# Mode conversion at a traction-free surface

## 1. Setting and conventions

- Model system: a thick layer of isotropic wiring metal, treated as a linear elastic half-space without damping. Assumed Poisson ratio: $\nu=$ 0.29.
- Solid fills $z<0$, vacuum $z>0$. The surface $z=0$ carries no traction.
- Plane waves in the $xz$ plane, time factor $e^{-i\omega t}$. Physical fields are real parts.
- Angles are measured from the surface normal: $a$ for longitudinal (L) waves, $b$ for shear waves polarised in the $xz$ plane (SV).
- Amplitudes are displacement amplitudes. For incident L of amplitude 1, reflected L has amplitude $R$ and reflected SV has amplitude $T$.
- Density $\rho$, Lamé constants $\lambda,\mu$: $\rho v_L^2=\lambda+2\mu$, $\rho v_T^2=\mu$.

**Speed ratio.** With $\lambda=2\mu\nu/(1-2\nu)$,

$$\kappa^2=\frac{v_L^2}{v_T^2}=\frac{2(1-\nu)}{1-2\nu}=1+\frac{1}{1-2\nu}.$$

For $0<\nu<1/2$ this gives $\kappa^2>2$. The model has $\kappa=$ 1.84.

**Angles.** The surface condition holds for all $x$ and $t$, so all waves share $\omega$ and the wave number along $x$:

$$\frac{\sin a}{v_L}=\frac{\sin b}{v_T},\qquad \sin a=\kappa\sin b .$$

For real $a$, $\sin^2 b\le 1/\kappa^2<1/2$. Hence $b<\pi/4$ and $\cos 2b>0$.

**Tractions.** Hooke's law:

$$\sigma_{zz}=\lambda(\partial_xu_x+\partial_zu_z)+2\mu\,\partial_zu_z,\qquad \sigma_{xz}=\mu(\partial_zu_x+\partial_xu_z).$$

For incident L the bracket in $\sigma_{zz}$ is

$$\lambda+2\mu\cos^2a=\rho(v_L^2-2v_T^2\sin^2a)=\rho v_L^2(1-2\sin^2b)=\rho v_L^2\cos2b .$$

The other entries follow the same way. Unit amplitude, at $z=0$, common factor $i\omega\rho\,e^{i(k_xx-\omega t)}$ removed from the stresses:

| wave | $(u_x,u_z)$ | $\sigma_{zz}$ | $\sigma_{xz}$ |
|---|---|---|---|
| L in | $(\sin a,\cos a)$ | $v_L\cos2b$ | $(v_T/\kappa)\sin2a$ |
| L out | $(\sin a,-\cos a)$ | $v_L\cos2b$ | $-(v_T/\kappa)\sin2a$ |
| SV out | $(\cos b,\sin b)$ | $-v_T\sin2b$ | $-v_T\cos2b$ |
| SV in | $(\cos b,-\sin b)$ | $-v_T\sin2b$ | $v_T\cos2b$ |

**Surface conditions for L incidence.** Set both sums to zero:

$$\kappa\cos2b\,(1+R)=\sin2b\;T \qquad\text{(N)}$$

$$\sin2a\,(1-R)=\kappa\cos2b\;T \qquad\text{(S)}$$

**Task.** L wave incident at $a=$ 45°. Which share of the incident energy leaves as L, which as SV?

## 2. Attempt: WRONG

**This attempt reaches a wrong answer. Do not use its result.**

**W1.** Eliminate $T$ from (N) and (S):

$$R=\frac{\sin2a\sin2b-\kappa^2\cos^22b}{\sin2a\sin2b+\kappa^2\cos^22b},\qquad T=\frac{2\kappa\sin2a\cos2b}{\sin2a\sin2b+\kappa^2\cos^22b}.$$

**W2.** Insert the numbers. The shear angle is $b=$ 22.6°, and

- $R=$ −0.405
- $T=$ 1.09

**W3.** Check the energy. Energy goes as amplitude squared, so demand

$$R^2+T^2=1 .$$

**W4.** The sum is $M=R^2+T^2=$ 1.34. It is not 1, so a normalisation must have been lost. Restore it by dividing both amplitudes by $\sqrt M$:

- $R'=R/\sqrt M=$ −0.350
- $T'=T/\sqrt M=$ 0.937

**W5.** Wrong answer: L share $R'^2=$ 0.122, SV share $T'^2=$ 0.878. The shares add up to 1 by construction.

## 3. Symptom

Put $R'$ and $T'$ back into the surface conditions. Write $c=1/\sqrt M$, so that $R'=cR$ and $T'=cT$.

Normal traction left over, divided by that of the incident wave:

$$1+R'-\frac{\sin2b}{\kappa\cos2b}\,T'=1+cR-c(1+R)=1-c .$$

Here (N) was used for the original pair $R,T$. Shear traction left over, again divided by that of the incident wave, now with (S):

$$1-R'-\frac{\kappa\cos2b}{\sin2a}\,T'=1-cR-c(1-R)=1-c .$$

In the model $1-c=$ 0.137. The "free" surface carries 13.7 % of the incident wave's traction, in both components.

Reason: the reflected waves must cancel the traction of an incident wave whose amplitude is fixed at 1. Scaling the reflected waves alone by $c\neq1$ destroys the cancellation. Equations (N) and (S) fix $R$ and $T$ completely, so no normalisation remains to be chosen.

Second sign of trouble: before the rescaling, $T^2=$ 1.18. Read as an energy share, the shear wave alone would carry away more than arrives.

## 4. Faulty line

**W3 is false.** W1 and W2 stand. W4 and W5 fall with W3.

The balance concerns energy crossing unit area of surface per unit time. Each squared amplitude therefore needs the weight $v\cos(\text{angle})$:

- $v$, because a faster wave carries its energy past a plane faster;
- $\cos$, because only the component along the normal crosses the surface plane.

L and SV differ in both factors. W3 gives them equal weight.

## 5. Mended derivation

**Step 1: flux of one wave.** Mean energy flux along $+z$, with real fields and the bar for a time average:

$$\bar P_z=-\overline{\sigma_{xz}\dot u_x+\sigma_{zz}\dot u_z}.$$

Incident L, amplitude 1, from the traction table:

$$\bar P_z=\tfrac12\rho\omega^2\Big[\frac{v_T}{\kappa}\sin2a\sin a+v_L\cos2b\cos a\Big].$$

Use $v_T/\kappa=v_L/\kappa^2$ and $\sin^2a=\kappa^2\sin^2b$:

$$\bar P_z=\tfrac12\rho\omega^2v_L\cos a\,[2\sin^2b+\cos2b]=\tfrac12\rho\omega^2\,v_L\cos a .$$

Reflected L: same size times $R^2$, opposite sign.

Reflected SV, amplitude $T$:

$$\bar P_z=-\tfrac12\rho\omega^2v_TT^2[\cos2b\cos b+\sin2b\sin b]=-\tfrac12\rho\omega^2\,v_T\cos b\;T^2 .$$

**Step 2: add the fluxes.**

- At $z=0$ the traction vanishes, so the total $\bar P_z$ vanishes there.
- The state is steady and its time averages do not vary along $x$. Energy conservation then makes $\bar P_z$ the same at every depth.
- Cross terms between two waves oscillate with depth, because for $a<\pi/2$ the three waves have three different $k_z$. Averaged over depth they drop out.

The three single-wave fluxes therefore sum to zero:

$$v_L\cos a\,(1-R^2)=v_T\cos b\;T^2,$$

$$\boxed{R^2+w\,T^2=1,\qquad w=\frac{v_T\cos b}{v_L\cos a}=\frac{\cos b}{\kappa\cos a}}$$

**Step 3: test W1 against it.** Let $P=\sin2a\sin2b$ and $Q=\kappa^2\cos^22b$. Then $R=(P-Q)/(P+Q)$ and

$$1-R^2=\frac{4PQ}{(P+Q)^2}.$$

For the shear term,

$$wT^2=\frac{4Q\sin^22a}{(P+Q)^2}\,\frac{\cos b}{\kappa\cos a},\qquad \frac{\sin2a\cos b}{\kappa\cos a}=\frac{2\sin a\cos b}{\kappa}=\sin2b .$$

So $wT^2=4PQ/(P+Q)^2=1-R^2$. The amplitudes of W1 pass without any rescaling.

**Step 4: answer.** At $a=$ 45° the weight is $w=$ 0.710.

- L share: $R^2=$ 0.164
- SV share: $wT^2=$ 0.836

## 6. Size of the error

At $a=$ 45°, $\nu=$ 0.29:

| quantity | right | wrong | relative error |
|---|---|---|---|
| L share | 0.164 | 0.122 | −25.5 % |
| SV share | 0.836 | 0.878 | 5.00 % |
| SV amplitude | 1.09 | 0.937 | −13.7 % |

Other angles, same model:

| $a$ in degrees | $M=R^2+T^2$ | L share, right | L share, wrong | relative error |
|---|---|---|---|---|
| 15 | 1.13 | 0.836 | 0.740 | −11.5 % |
| 30 | 1.34 | 0.474 | 0.352 | −25.6 % |
| 45 | 1.34 | 0.164 | 0.122 | −25.5 % |
| 60 | 1.04 | 0.0342 | 0.0329 | −3.92 % |
| 75 | 0.578 | 0.0424 | 0.0734 | 73.0 % |

**Where the bad check stays silent.** From the boxed balance,

$$M-1=(1-w)\,T^2 .$$

- $a=0$: $T=0$, so $M=1$.
- $a\to\pi/2$: $T\to0$, so $M\to1$.
- $w=1$: $\cos^2b=\kappa^2\cos^2a$. With $\sin b=\sin a/\kappa$ this gives $\sin^2a=\kappa^2/(1+\kappa^2)$, or $\tan a=\kappa$. Then $\tan b=1/\kappa$ and $a+b=\pi/2$.

In the model the third case lies at $a=$ 61.5°. Since

$$w^2=\frac{1-\sin^2a/\kappa^2}{\kappa^2(1-\sin^2a)}$$

grows with $a$ for $\kappa>1$, $w<1$ below this angle and $w>1$ above it. The wrong L share is too small below and too large above. Passing $R^2+T^2=1$ at normal incidence proves nothing about the weights.

## 7. Total conversion to shear

**Condition.** $R=0$ means $\sin2a\sin2b=\kappa^2\cos^22b$. All incident energy then leaves as SV.

Put $q=1/\kappa^2$ and $y=1/\sin^2b$. Squaring and dividing by common factors gives

$$(y-2)^4=16(y-1)(qy-1).$$

The root $y=0$ splits off:

$$f(y)=y^3-8y^2+(24-16q)\,y-16(1-q)=0 .$$

**Which roots count.** Take $0<\nu<1/2$, so $0<q<1/2$.

- $f<0$ for $y\le0$, so no root lies there.
- $f(0)<0$ and $f(1)=1$, so the number of roots in $(0,1)$ is odd. Three are impossible, as the roots sum to 8. One root lies there, and it belongs to no real $b$.
- For $1<y\le1/q$ the right side of the quartic is negative or zero. The left side is zero at $y=2$ alone, where the right side is not. No root lies there.
- Any further real root has $y>1/q$, hence $\sin a<1$. Both sides of the unsquared condition are then positive, so it is a true zero of $R$.

Total conversion therefore needs three real roots of $f$.

**Threshold.** Substitute $y=(8+4u)/3$ and $m=6q-1$:

$$u^3-\tfrac32m\,u+\tfrac18(19-15m)=0 .$$

By the discriminant, all three roots are real if and only if

$$32m^3\ge(19-15m)^2 .$$

- For $m\le0$ this fails.
- For $0<m\le19/15$ the left side grows and the right side falls, so there is one crossing $m^*$.
- For $19/15<m<2$ it holds: $15m-19<11m/2$, and $(11/2)^2m^2<32m^3$.

From $\kappa^2(\nu)$ follows $\nu=(2-m)/(5-m)$, which falls as $m$ grows. The crossing gives

$$\nu^*=\frac{2-m^*}{5-m^*},$$

with the value $\nu^*=$ 0.263.

- $0<\nu<\nu^*$: two angles of total conversion.
- $\nu=\nu^*$: the two merge.
- $\nu^*<\nu<1/2$: none.

**Example $\nu=1/4$.** Here $\kappa^2=3$ and $f=(y-4)(y^2-4y+8/3)$. The roots $y=4$ and $y=2+2/\sqrt3$ count. With $\sin^2a=3/y$ the angles are 60.0° and 77.2°.

**The model.** $\nu=$ 0.29 lies above $\nu^*$, so some L wave is reflected at every angle. The largest SV share is 0.978, at $a=$ 67.3°.

The reflected L amplitude $R$, for an incident L wave of amplitude 1, is plotted against $a$ for the Poisson ratios $\nu=1/4$, $\nu\approx\nu^*=$ 0.263 and $\nu=$ 0.29. The first curve crosses zero at two angles, the second just reaches zero where these have merged, and the model's curve stays below zero throughout.

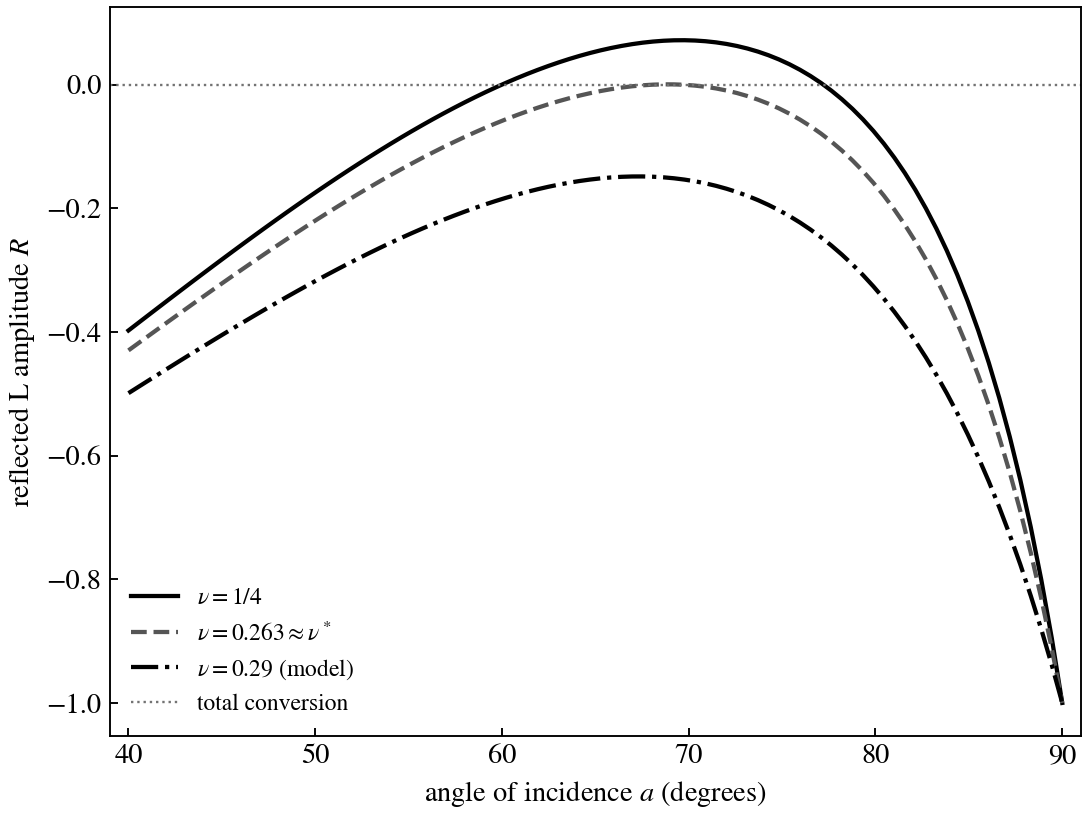

## 8. SV incidence

Incident SV of amplitude 1 at angle $b$; reflected SV $R_T$, reflected L $C$. The traction table gives

$$\sin2b\,(1+R_T)=\kappa\cos2b\;C,\qquad \kappa\cos2b\,(1-R_T)=\sin2a\;C .$$

Solution, with the same $P$ and $Q$:

$$R_T=\frac{Q-P}{Q+P},\qquad C=\frac{2\kappa\sin2b\cos2b}{Q+P}.$$

At matched angles $R_T=-R$. The flux weight is now inverted:

$$R_T^2+\frac{v_L\cos a}{v_T\cos b}\,C^2=1 .$$

**Critical angle.** $\sin a=\kappa\sin b$ has a real solution $a$ up to

$$b_c=\arcsin\frac{v_T}{v_L}.$$

The model has $b_c=$ 32.9°.

For $b_c<b<\pi/2$, $\cos a=i\gamma$ with $\gamma>0$. The L field then varies as $e^{\gamma\omega z/v_L}$ and decays into the solid. $P$ is imaginary and $Q$ real, so $|R_T|=1$: all incident energy returns as SV.